\section{Conductance area rule for a fluctuating surface potential}

The trap conductance of a metal--oxide--semiconductor capacitor, divided by angular frequency and integrated over the logarithm of frequency, gives the density of interface traps without a model of the surface-potential fluctuations. For a trap density $D_{it}$ that is uniform in energy and over the gate area,
\begin{equation}
S\equiv\int_{0}^{\infty}\frac{G_p(\omega)}{\omega}\,\frac{d\omega}{\omega}
=\frac{\pi}{2}\,q^{2}D_{it}.
\label{eq:rule}
\end{equation}
The derivation treats one trap level at one place, finds its area, and then sums over levels and places. The fluctuations change the size and the frequency position of a single level's response, but for uniform $D_{it}$ the area summed over all levels of a patch stays the same.

\subsection{Premises and conventions}

The semiconductor is n-type and its surface is in depletion. Time dependence is $e^{+j\omega t}$, $q>0$ is the elementary charge, and admittances, capacitances and trap numbers are per unit gate area. $D_{it}$ counts traps per area and energy. If it is quoted per eV, the relation $1\,\mathrm{eV}=q\times 1\,\mathrm{V}$ turns $q^2D_{it}$ into a capacitance per area.

\begin{enumerate}
\item The gate area consists of patches. Within a patch the dc surface potential $\psi$ is constant. With $\bar\psi$ a reference potential, define
\begin{equation}
u=\frac{q(\psi-\bar\psi)}{kT}.
\end{equation}
The fraction of the area with a value between $u$ and $u+du$ is $P(u)\,du$, where $P\ge 0$ and $\int P\,du=1$. Nothing else is required of $P$.
\item The ac potential $\delta\psi$ of the interface is the same in all patches, and $|\delta\psi|\ll kT/q$. The patches therefore act in parallel.
\item Traps exchange electrons with the conduction band and with nothing else. The surface electrons are nondegenerate and follow $\delta\psi$ without delay.
\item Each trap level holds zero or one electron, with degeneracy factor one, and levels do not interact.
\item Depletion charge responds without loss, and there is no leakage or series resistance. The real part of the semiconductor-side admittance then comes from the traps.
\item $D_{it}$ is the same in all patches and at all energies at which the occupancy passes from one to zero. The rule \eqref{eq:rule} takes this range as the whole energy axis; the correction for a finite band gap is derived below.
\end{enumerate}

A positive $\delta\psi$ bends the bands down and raises the electron density. A patch with larger $u$ has the electron density
\begin{equation}
n(u)=\bar n\,e^{u},
\label{eq:density}
\end{equation}
where $\bar n$ is the density at $\psi=\bar\psi$.

\subsection{From the measured admittance to $G_p$}

The oxide capacitance $C_{ox}$ is in series with the semiconductor-side admittance $Y_s=G_p+j\omega C_p$. For a measured admittance $Y_m=G_m+j\omega C_m$,
\begin{equation}
\frac{1}{Y_m}=\frac{1}{j\omega C_{ox}}+\frac{1}{Y_s}
\quad\Longrightarrow\quad
Y_s=\frac{j\omega C_{ox}Y_m}{j\omega C_{ox}-Y_m}.
\end{equation}
The denominator is $-G_m+j\omega(C_{ox}-C_m)$. Multiplying numerator and denominator by its complex conjugate and taking the real part gives
\begin{equation}
\frac{G_p}{\omega}=
\frac{\omega C_{ox}^{2}G_m}{G_m^{2}+\omega^{2}(C_{ox}-C_m)^{2}}.
\label{eq:extract}
\end{equation}
This is the quantity that enters the area $S$. The measured conductance $G_m$ cannot replace it, because $G_m$ still contains the series effect of the oxide.

\subsection{One trap level in one patch}

Let $f$ be the occupancy of a level at energy $E$, $c$ its capture coefficient and $e$ its emission rate. Capture needs an electron and an empty trap, and emission needs a filled trap:
\begin{equation}
\frac{df}{dt}=c\,n\,(1-f)-e\,f.
\label{eq:rate}
\end{equation}
In dc equilibrium the two terms balance. With equilibrium values $n$ and $f_0$,
\begin{equation}
e=\frac{c\,n(1-f_0)}{f_0},
\qquad
c\,n+e=\frac{c\,n}{f_0}.
\label{eq:balance}
\end{equation}
The level moves with the local band edge, so $e$ stays constant during the ac cycle. The electron density changes by $\delta n=n\,q\,\delta\psi/kT$. Linearising \eqref{eq:rate} and using \eqref{eq:balance},
\begin{equation}
j\omega\,\delta f
=c\,n(1-f_0)\frac{q\,\delta\psi}{kT}-\frac{c\,n}{f_0}\,\delta f .
\end{equation}
Solving for $\delta f$ gives
\begin{equation}
\delta f=\frac{f_0(1-f_0)}{1+j\omega\theta}\,
\frac{q\,\delta\psi}{kT},
\qquad
\theta=\frac{f_0}{c\,n}.
\label{eq:df}
\end{equation}

For $N$ such levels per area, the electrons captured per unit time carry a current density $qN\,j\omega\,\delta f$ between the interface and the semiconductor bulk. Dividing by $\delta\psi$ gives the admittance
\begin{equation}
Y_N=j\omega\,\frac{q^{2}N}{kT}\,
\frac{f_0(1-f_0)}{1+j\omega\theta}.
\end{equation}
Since $\mathrm{Re}\,[j/(1+j\omega\theta)]=\omega\theta/(1+\omega^2\theta^2)$, its conductance obeys
\begin{equation}
\frac{G_N}{\omega}=\frac{q^{2}N}{kT}\,f_0(1-f_0)\,
\frac{\omega\theta}{1+\omega^{2}\theta^{2}}.
\label{eq:single}
\end{equation}
The prefactor fixes the size of the response, and $\theta$ fixes its place on the frequency axis.

\subsection{Area of one level}

Integrate the frequency-dependent factor over $\ln\omega$, using $d\ln\omega=d\omega/\omega$:
\begin{equation}
\int_0^\infty\frac{\omega\theta}{1+\omega^2\theta^2}\frac{d\omega}{\omega}
=\int_0^\infty\frac{\theta\,d\omega}{1+\omega^2\theta^2}
=\Big[\arctan(\omega\theta)\Big]_0^\infty
=\frac{\pi}{2}.
\label{eq:levelarea}
\end{equation}
The response time has dropped out. A change of $\theta$ by a factor shifts the curve along the $\ln\omega$ axis, and a shift does not change an area taken over the whole axis.

\subsection{Sum over levels and patches}

Measure $E$ from the local conduction-band edge. On this scale the Fermi level of a patch lies at $\bar E_F+kTu$, where $\bar E_F$ is its position at $\psi=\bar\psi$. The equilibrium occupancy is
\begin{equation}
f_0(E,u)=\frac{1}{1+\exp\!\left[(E-\bar E_F)/kT-u\right]},
\qquad
-\frac{\partial f_0}{\partial E}=\frac{f_0(1-f_0)}{kT}.
\label{eq:fermi}
\end{equation}
Replace $N$ in \eqref{eq:single} by $D_{it}\,dE$, integrate over energy, and add the patches with their area fractions:
\begin{equation}
\frac{G_p}{\omega}=q^{2}\!\int\! du\,P(u)\!\int\! dE\,D_{it}
\left(-\frac{\partial f_0}{\partial E}\right)
\frac{\omega\theta}{1+\omega^{2}\theta^{2}}.
\label{eq:sum}
\end{equation}
Here $\theta$ depends on $u$ through $n(u)$ and $f_0$, and on $E$ through $f_0$ and possibly through $c$.

Now integrate \eqref{eq:sum} over $\ln\omega$. Every factor in the integrand is nonnegative, so Tonelli's theorem permits the frequency integral to be done first. By \eqref{eq:levelarea} it gives $\pi/2$ for each level in each patch:
\begin{equation}
S=\frac{\pi}{2}\,q^{2}\int du\,P(u)\int dE\,D_{it}
\left(-\frac{\partial f_0}{\partial E}\right).
\label{eq:general}
\end{equation}
For uniform $D_{it}$ the energy integral is $D_{it}$ times the total drop of the occupancy, which is one. The remaining integral over $P$ is also one, and \eqref{eq:rule} follows.

The proof uses no symmetry, mean or variance of $P$. It also places no condition on how $c$ depends on energy or position, as long as $c$ is positive. Solved for the trap density, the rule reads
\begin{equation}
D_{it}=\frac{2S}{\pi q^{2}}.
\end{equation}
Because $d\ln\omega=d\ln f_{\mathrm{ac}}$ for the frequency $f_{\mathrm{ac}}=\omega/2\pi$, data may be plotted against either. On a decadic axis the area has to be multiplied by $\ln 10$.

\subsection{Finite band gap}

Let the traps fill the gap from the valence-band edge $E_v$ to the conduction-band edge $E_c$ with uniform density. The energy integral in \eqref{eq:general} then runs between these limits and gives
\begin{equation}
S=\frac{\pi}{2}q^2D_{it}\int du\,P(u)\,
\big[f_0(E_v,u)-f_0(E_c,u)\big].
\label{eq:gap}
\end{equation}
The bracket is smaller than one by the probability that a level at $E_v$ is empty plus the probability that a level at $E_c$ is filled. The illustration evaluates this loss.

\subsection{Why the trap density must be uniform}

If $D_{it}$ depends on energy, \eqref{eq:general} returns its average over the thermal width and over the patches. A quadratic profile shows what this means:
\begin{equation}
D_{it}(E)=D_0+D_2(E-\bar E_F)^2,\qquad D_0,D_2\ge0.
\end{equation}
Take the whole energy axis and a distribution with finite $\langle u^2\rangle$, where angle brackets denote the average over $P$. Put $E-\bar E_F=kT(x+u)$. The weight $-\partial f_0/\partial E\,dE$ becomes $e^x/(1+e^x)^2\,dx$, which is even in $x$ and has unit area. Its second moment follows from a series in $e^{-x}$:
\begin{equation}
\int_{-\infty}^{\infty}\frac{x^2e^x}{(1+e^x)^2}dx
=4\sum_{k=1}^{\infty}\frac{(-1)^{k+1}}{k^2}
=\frac{\pi^2}{3}.
\end{equation}
The term linear in $x$ vanishes by symmetry, so
\begin{equation}
\frac{2S}{\pi q^2}=D_0+D_2(kT)^2
\left(\frac{\pi^2}{3}+\langle u^2\rangle\right).
\end{equation}
For $D_2>0$ the area depends on the fluctuation variance. For $D_2=0$ this dependence disappears.

\subsection{Shape of the curve}

The area needs no explicit curve, but a numerical check does. Take $c$ constant and define the patch time
\begin{equation}
\tau(u)=\frac{1}{c\,n(u)}=\tau_0e^{-u},\qquad \tau_0=\frac{1}{c\,\bar n}.
\end{equation}
Then $\theta=f_0\tau$. In one patch, use $f_0$ itself as the integration variable in \eqref{eq:sum}. With $x=\omega\tau$,
\begin{equation}
g(x)=\int_0^1\frac{x f_0}{1+x^2f_0^2}\,df_0
=\frac{\ln(1+x^2)}{2x}.
\end{equation}
The response of the whole interface is therefore
\begin{equation}
\frac{G_p}{\omega}=q^2D_{it}\int P(u)\,g(\omega\tau_0e^{-u})\,du.
\label{eq:curve}
\end{equation}

The derivative of $g$ has the sign of $2x^2/(1+x^2)-\ln(1+x^2)$. As a function of $x^2$, this expression starts at zero, rises until $x^2=1$, and then falls without bound. It has one positive root $x_0$, where $g$ has its maximum. Numerically, $x_0=$ 1.980 and $g(x_0)=$ 0.4024. An average of $g$ cannot exceed $g(x_0)$, so a trap density obtained by dividing the peak of $G_p/\omega$ by $q^2g(x_0)$ is a lower bound on $D_{it}$ under these premises.

\subsection{Finite frequency window}

Data between $\omega_1$ and $\omega_2$ give part of the area. For one patch the accumulated area up to $x=\omega\tau$ is
\begin{equation}
A(x)=\int_0^x\frac{\ln(1+t^2)}{2t^2}\,dt
=\arctan x-\frac{\ln(1+x^2)}{2x}.
\label{eq:acc}
\end{equation}
Differentiating the right-hand side returns the integrand, and the right-hand side tends to zero as $x\to0$. As $x\to\infty$ it tends to $\pi/2$, in agreement with \eqref{eq:levelarea}. The area in the window is
\begin{equation}
S_{12}=q^2D_{it}\int P(u)\big[A(\omega_2\tau(u))-A(\omega_1\tau(u))\big]du.
\label{eq:window}
\end{equation}
Since $G_p/\omega\ge0$, the window area cannot exceed $S$. Unlike $S$, it depends on $P$, because the fluctuations decide how much of the response lies outside the window.

\subsection{Illustration: 4H-SiC with deposited Al$_2$O$_3$}

Consider a model n-type 4H-SiC capacitor with a deposited Al$_2$O$_3$ film at 300 K. The film enters through $C_{ox}$, which \eqref{eq:extract} removes, so the calculation starts from $G_p$. The assumed model parameters are:
\begin{itemize}
\item a uniform trap density $D_{it}=$ 10¹² eV$^{-1}$cm$^{-2}$;
\item a patch time $\tau_0=$ 0.01 ms at the mean surface potential;
\item a distance $E_c-\bar E_F=$ 0.4 eV at the mean surface potential;
\item a root-mean-square potential fluctuation $s=$ 50 mV.
\end{itemize}

For the skewed distribution, let $y\ge0$ have the probability density $ye^{-y}$. Its mean is 2, its variance is 2 and its third central moment is 4. Set
\begin{equation}
u=-b(y-2),\qquad b=\frac{qs}{\sqrt2\,kT},\qquad
\tau=\tau_0e^{b(y-2)}.
\end{equation}
This gives $u$ zero mean, the required variance and skewness $-\sqrt2$. The long tail points towards stronger depletion and longer response times. Here $b=$ 1.368. The largest surface potential occurs at $y=0$, where $E_c$ lies 0.329 eV above the Fermi level. This exceeds $10\,kT$, in accord with the nondegenerate premise.

\textbf{Curves.} The table compares $G_p/(\omega q^2D_{it})$ from \eqref{eq:curve} for an interface without fluctuations, $u=0$, and for the skewed distribution.

\begin{center}
\begin{tabular}{ccc}
Frequency (kHz) & No fluctuations & Skewed fluctuations\\
\hline
0.1 & 0.00314 & 0.0207\\
1 & 0.0314 & 0.0698\\
30 & 0.402 & 0.244\\
100 & 0.294 & 0.265\\
1000 & 0.0659 & 0.112\\
\end{tabular}
\end{center}

At 30 kHz the fluctuations lower the response. At the lowest and highest frequencies in the table they raise it.

\textbf{Area.} The rule predicts
\begin{equation}
S=\frac{\pi}{2}q^2D_{it},
\end{equation}
which is 2.517 × 10⁻⁷ F/cm$^2$. Direct numerical integration of the skewed curve over $\ln\omega$ gives 2.517 × 10⁻⁷ F/cm$^2$. Inserting this second value into $D_{it}=2S/(\pi q^2)$ returns 1.000 × 10¹² eV$^{-1}$cm$^{-2}$, the trap density put into the model.

\textbf{Band gap.} With the compiled 4H-SiC gap of 3.26 eV (Deguchi 2016), averaging the bracket in \eqref{eq:gap} over the skewed distribution gives a fractional loss of area of 5.2 × 10⁻⁷. The finite gap therefore changes the model area by less than one part in $10^5$.

\textbf{Window.} If the integration is restricted to the range from 0.1 kHz to 1000 kHz, \eqref{eq:window} gives 87.8\% of the full area. Using this truncated area in the rule would return 8.78 × 10¹¹ eV$^{-1}$cm$^{-2}$ instead of the model's $D_{it}$. The difference comes from the missing parts of the frequency axis; over the complete axis the skewed and the fluctuation-free interfaces have the same area, $(\pi/2)q^2D_{it}$.

The skewed fluctuations lower the peak of the response and spread it over a wider frequency range. The curves show $G_p/(\omega q^2D_{it})$ against frequency at 300 K for $\tau_0=$ 0.01 ms, without fluctuations and with the skewed distribution for $s=$ 50 mV. The vertical lines mark the window from 0.1 kHz to 1000 kHz, and the skewed curve extends beyond it on both sides.

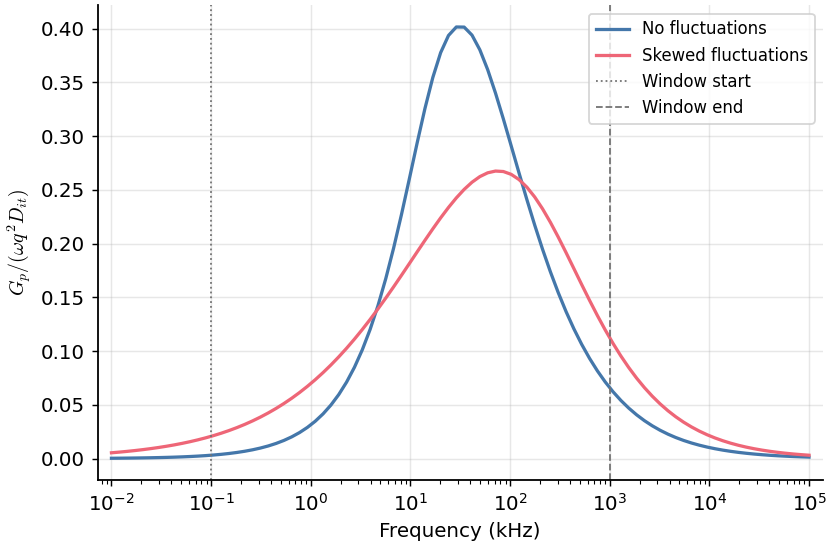

